FRESNEL ZONE PLATE: ZONE LAW, RESOLUTION, KIRZ EFFICIENCY

1. Premises and conventions

– A monochromatic scalar plane wave of wavelength λ and unit amplitude falls along the axis z on a flat plate at z = 0. Waves run as exp(ikz − iωt), with k = 2π/λ.
– Zone n is the ring r_{n−1} < r < r_n, with r_0 = 0. Odd zones are open. Even zones carry material of thickness t and index ñ = 1 − δ + iβ, with δ > 0 and β ≥ 0. The number of zones N is even and large.
– Projection: each ray crosses the plate parallel to the axis, inside one zone.
– f is the first-order focal length. Paraxial steps assume r_N ≪ f and are marked (P).
– The efficiency η_m is the power in order m divided by the power incident on the disc of radius r_N.
– An aperture behind the plate passes one order m to its focus.

2. Zone law

The path from radius r on the plate to the axial point z = f exceeds the axial path by

s(r) = √(r² + f²) − f.

Zone borders are set where this excess grows by half a wavelength: s(r_n) = nλ/2. Hence

r_n² + f² = (f + nλ/2)² = f² + nλf + n²λ²/4,

r_n² = nλf + n²λ²/4.

This step uses no paraxial approximation.

3. Diffraction orders

Relative to an open zone, a filled zone transmits the amplitude

τ = exp[ik(ñ − 1)t] = exp(−kβt) exp(−ikδt).

With φ = kδt = 2πδt/λ this is τ = exp(−φβ/δ) exp(−iφ).

Let p = s/λ. Along p each zone has length 1/2, so the transmission T(p) has period 1: T = 1 for 0 < p < 1/2 and T = τ for 1/2 < p < 1. Its Fourier series is

T = Σ_m c_m exp(−2πimp), c_m = ∫₀¹ T exp(2πimp) dp.

Order m leaves the plate with phase −2πmp = −mks(r).

For m = 1 the phase −ks(r) cancels the excess path phase +ks(r) to z = f at every r. All contributions arrive there in phase.

For m > 1, expand s = r²/(2f) − r⁴/(8f³) + … A focus at distance f_m needs the leading phase −kr²/(2f_m). Comparison with −mkr²/(2f) gives

f_m = f/m (P).

The remaining path error at fourth order in r is

[√(r² + f_m²) − f_m] − ms = −m³r⁴/(8f³) + mr⁴/(8f³) = −m(m² − 1)r⁴/(8f³).

It vanishes for m = 1. For m > 1 the results below require its size at r_N to be small against λ.

4. Efficiency

For m ≠ 0 the two half-period integrals are

∫₀^{1/2} exp(2πimp) dp = [(−1)^m − 1]/(2πim),
∫_{1/2}^1 exp(2πimp) dp = [1 − (−1)^m]/(2πim).

Therefore

c_m = (1 − τ)[(−1)^m − 1]/(2πim).

Even orders m ≠ 0 vanish. For odd m, c_m = i(1 − τ)/(πm).

To turn amplitudes into powers, use r² = s(s + 2f), so r dr = (s + f) ds ≈ f ds (P). Equal steps of p then cover equal areas. The plate holds N/2 whole periods, over which products of different orders integrate to zero. Each order thus carries the fraction η_m = |c_m|² of the incident power. With

|1 − τ|² = 1 + |τ|² − 2 Re τ

the result for odd m is

η_m = [1 + exp(−2φβ/δ) − 2 exp(−φβ/δ) cos φ]/(mπ)².

Power check: c_0 = (1 + τ)/2, and the sum of 1/m² over positive odd m is π²/8. Counting both signs of m,

Σ η_m = |1 + τ|²/4 + |1 − τ|²/4 = (1 + |τ|²)/2,

which is the power passed by half the area open and half filled.

Limits:
– Opaque zones, φβ/δ → ∞: η_m = 1/(mπ)², so η_1 = 1/π².
– Pure phase zones, β = 0: η_m = 4 sin²(φ/2)/(mπ)². At φ = π this is 4/(mπ)², so η_1 = 4/π².

Best thickness: put κ = β/δ and vary φ through t. The derivative of the bracket is

2 exp(−κφ) [sin φ + κ cos φ − κ exp(−κφ)].

For 0 < κ < 1 it is positive at φ = π/2 and negative at φ = π. A maximum therefore lies between, where

sin φ + κ cos φ = κ exp(−κφ).

5. Outermost zone and resolution

Let Δr_N = r_N − r_{N−1}. Since ds/dr = r/√(r² + f²) = sin θ, where θ is the angle of the ray to the first-order focus, the mean value theorem gives

λ/2 = s(r_N) − s(r_{N−1}) = Δr_N sin θ*,

with θ* between θ_{N−1} and θ_N. The ratio sin θ_N / sin θ_{N−1} is at most r_N/r_{N−1}, which tends to 1 for large N in the paraxial range. Hence

sin θ_N ≈ r_N/f ≈ λ/(2Δr_N) (P, large N).

In the plane z = f_m the quadratic phase of order m cancels that of the Fresnel integral. The order has uniform modulus over the disc, and the azimuthal integral gives J₀. At distance ρ from the axis,

U(ρ) ∝ ∫₀^{r_N} J₀(kρr/f_m) r dr = r_N² J₁(v)/v, v = kρr_N/f_m.

Let j be the first positive zero of J₁, j = 3.8317. The first dark ring has radius

ρ_m = j f_m/(k r_N) = (j/2π) λf/(m r_N) = (j/π) Δr_N/m.

Rayleigh's criterion for two incoherent points puts the maximum of one image on the first dark ring of the other. The resolution is therefore

ρ_m = 1.22 Δr_N/m.

6. Bandwidth

Keep the plate and the plane z = f_m fixed, and change the wavelength to λ + ε. Take c_m as constant over the band. The phase −2πmp(r) is fixed by the rings, so the corresponding path changes from mλp to m(λ + ε)p. At the edge p = N/2, and the path error there is

W = mNε/2.

Paraxially the error grows as r², hence linearly with enclosed area. With u = r²/r_N², and with λ in place of λ + ε in the phase to first order in ε, defocus multiplies the axial intensity by

|∫₀¹ exp(2πiWu/λ) du|² = [sin(πW/λ)/(πW/λ)]².

Choose |W| ≤ λ/4 as the tolerance. At its limit the factor is 8/π² = 0.811. Then mN|ε|/2 ≤ λ/4 on either side of the centre, and the full width Δλ = 2|ε| obeys

Δλ/λ ≤ 1/(mN).

7. Illustration: model of an iridium zone-doubled plate at 6.2 keV

Model: the zones repeat in groups of four: open, iridium, template, iridium. One template ring thus serves two iridium rings. The template is assumed to have index 1, so it acts as an open zone and sections 2 to 6 apply. Every iridium ring is assumed to fill its zone, with its width following the zone law.

Design data: f = 10 mm, N = 1200, t = 500 nm. Assumed optical constants of the iridium: δ = 9 × 10⁻⁵, β = 1.3 × 10⁻⁵. The efficiencies below belong to this model.

Geometry:
– λ = hc/E = 0.2000 nm.
– r_N = √(Nλf + N²λ²/4) = 49.0 µm.
– Δr_N = r_N − r_{N−1} = 20.4 nm.
– Across the thickness t, the outermost first-order ray shifts sideways by about tλ/(2Δr_N) = 2.45 nm, less than a quarter of Δr_N.

First order:
– Resolution ρ_1 = 24.9 nm.
– Full bandwidth Δλ/λ ≤ 1/N = 8.33 × 10⁻⁴, or 5.17 eV in photon energy to first order.
– φ = 1.41 rad and exp(−φβ/δ) = 0.815, so η_1 = 14.3 %.

Third order:
– Focal length f/3 = 3.33 mm and resolution ρ_3 = 8.30 nm.
– Full bandwidth Δλ/λ ≤ 1/(mN) = 2.78 × 10⁻⁴.
– Efficiency η_3 = η_1/9 = 1.59 %.
– The fourth-order path error at the edge has size 3r_N⁴/f³ = 0.0173 nm, below λ/4 = 0.0500 nm.

Thickness: the maximum condition of section 4 gives φ = 2.90 rad, so t = φλ/(2πδ) = 1030 nm. Under the same projection premise, η_1 there is 27.5 %, compared with 14.3 % at t = 500 nm.

The maximum condition of section 4 is illustrated by plotting η_1 against t at 6.2 keV, with δ = 9 × 10⁻⁵ held fixed, for the iridium value β = 1.3 × 10⁻⁵ and for β = 0. Absorption lowers the maximum from 40.5 % to 27.5 % and moves it to a smaller thickness. The design thickness lies on the rising side of the iridium curve, already above the limit for opaque zones.

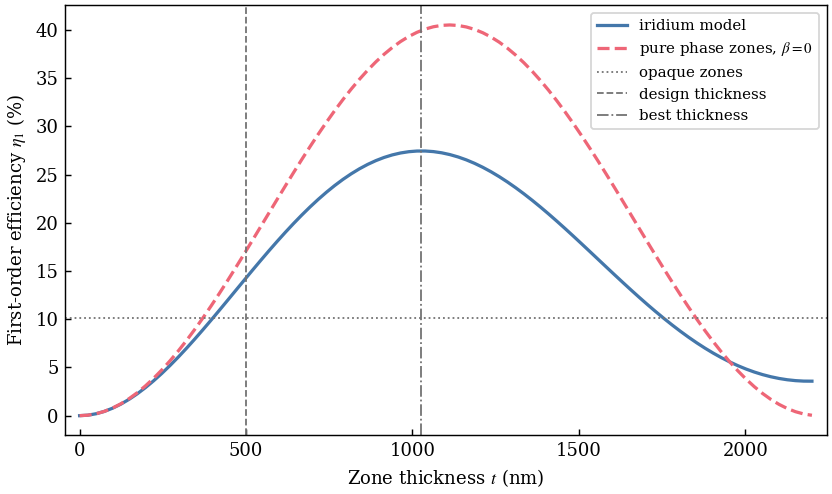

